# Survival of the average sign at strong repulsion

We consider world-line sampling of a periodic four-site Hubbard ring with two up and two down electrons, hopping $t$ and on-site repulsion $U$. A configuration has negative weight when its total winding number, summed over both spins, is odd. Antiperiodic boundaries keep all magnitudes and make every weight positive, so the average sign is the ratio $Z_{per}/Z_{anti}$ of the two partition functions, obtained here by exact diagonalization.

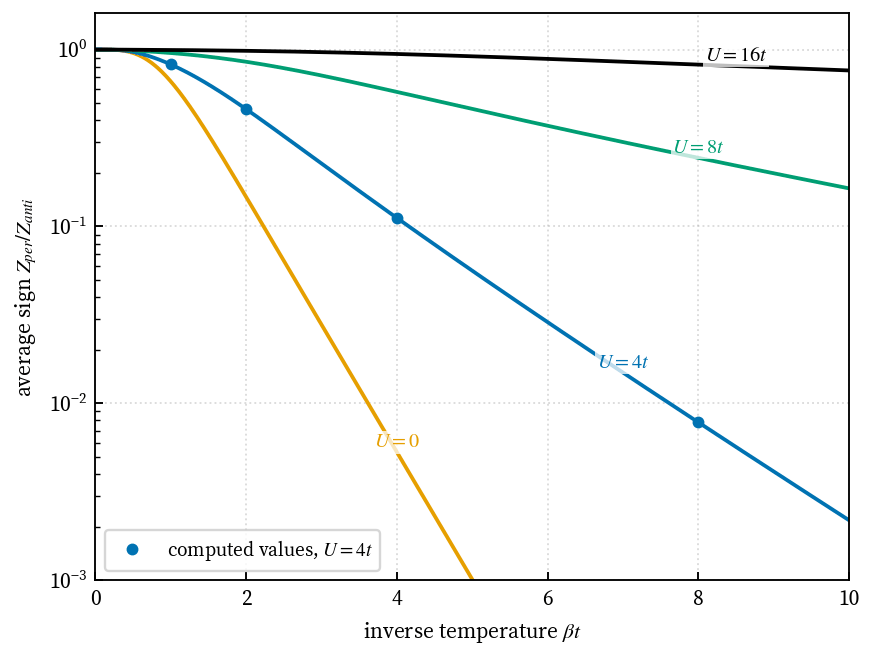

**Figure 1.** Average sign of the half-filled periodic four-site ring against inverse temperature $\beta t$, for four repulsions $U$. On the logarithmic axis, the downward slope is the difference in thermal energy between periodic and antiperiodic rings. Circles mark separately computed values at $U=4t$.

At the right edge of Fig. 1, the sign at $U=16t$ is still of order one, although the electron spins continue to exchange. The reason is that exchange does not wind charge. When neighbouring up and down electrons trade places, one moves forward and the other backward, and the total winding is unchanged. Odd winding requires a net current around the ring. Starting from one electron per site, uniform occupation is restored only after a net hop across every bond. The shortest such process takes four hops through three intermediate states, each costing an energy of order $U$, so its amplitude scales as $t^4/U^3$.

The slopes test this account. Between $\beta t=6$ and $10$, the mean decay rates per unit $\beta t$ are about 0.64, 0.20 and 0.038 for $U=4t$, $8t$ and $16t$. The first doubling of $U$ thus lowers the rate about threefold, the second more than fivefold. A rate set by spin exchange, $t^2/U$, would only halve at each doubling, whereas the four-hop process predicts a factor of eight at large $U$ and low temperature. The observed factor exceeds two at both steps and grows towards eight, as expected when higher orders in $t/U$ fade. Strong repulsion thus protects the sign by suppressing charge winding, while leaving a slow decay.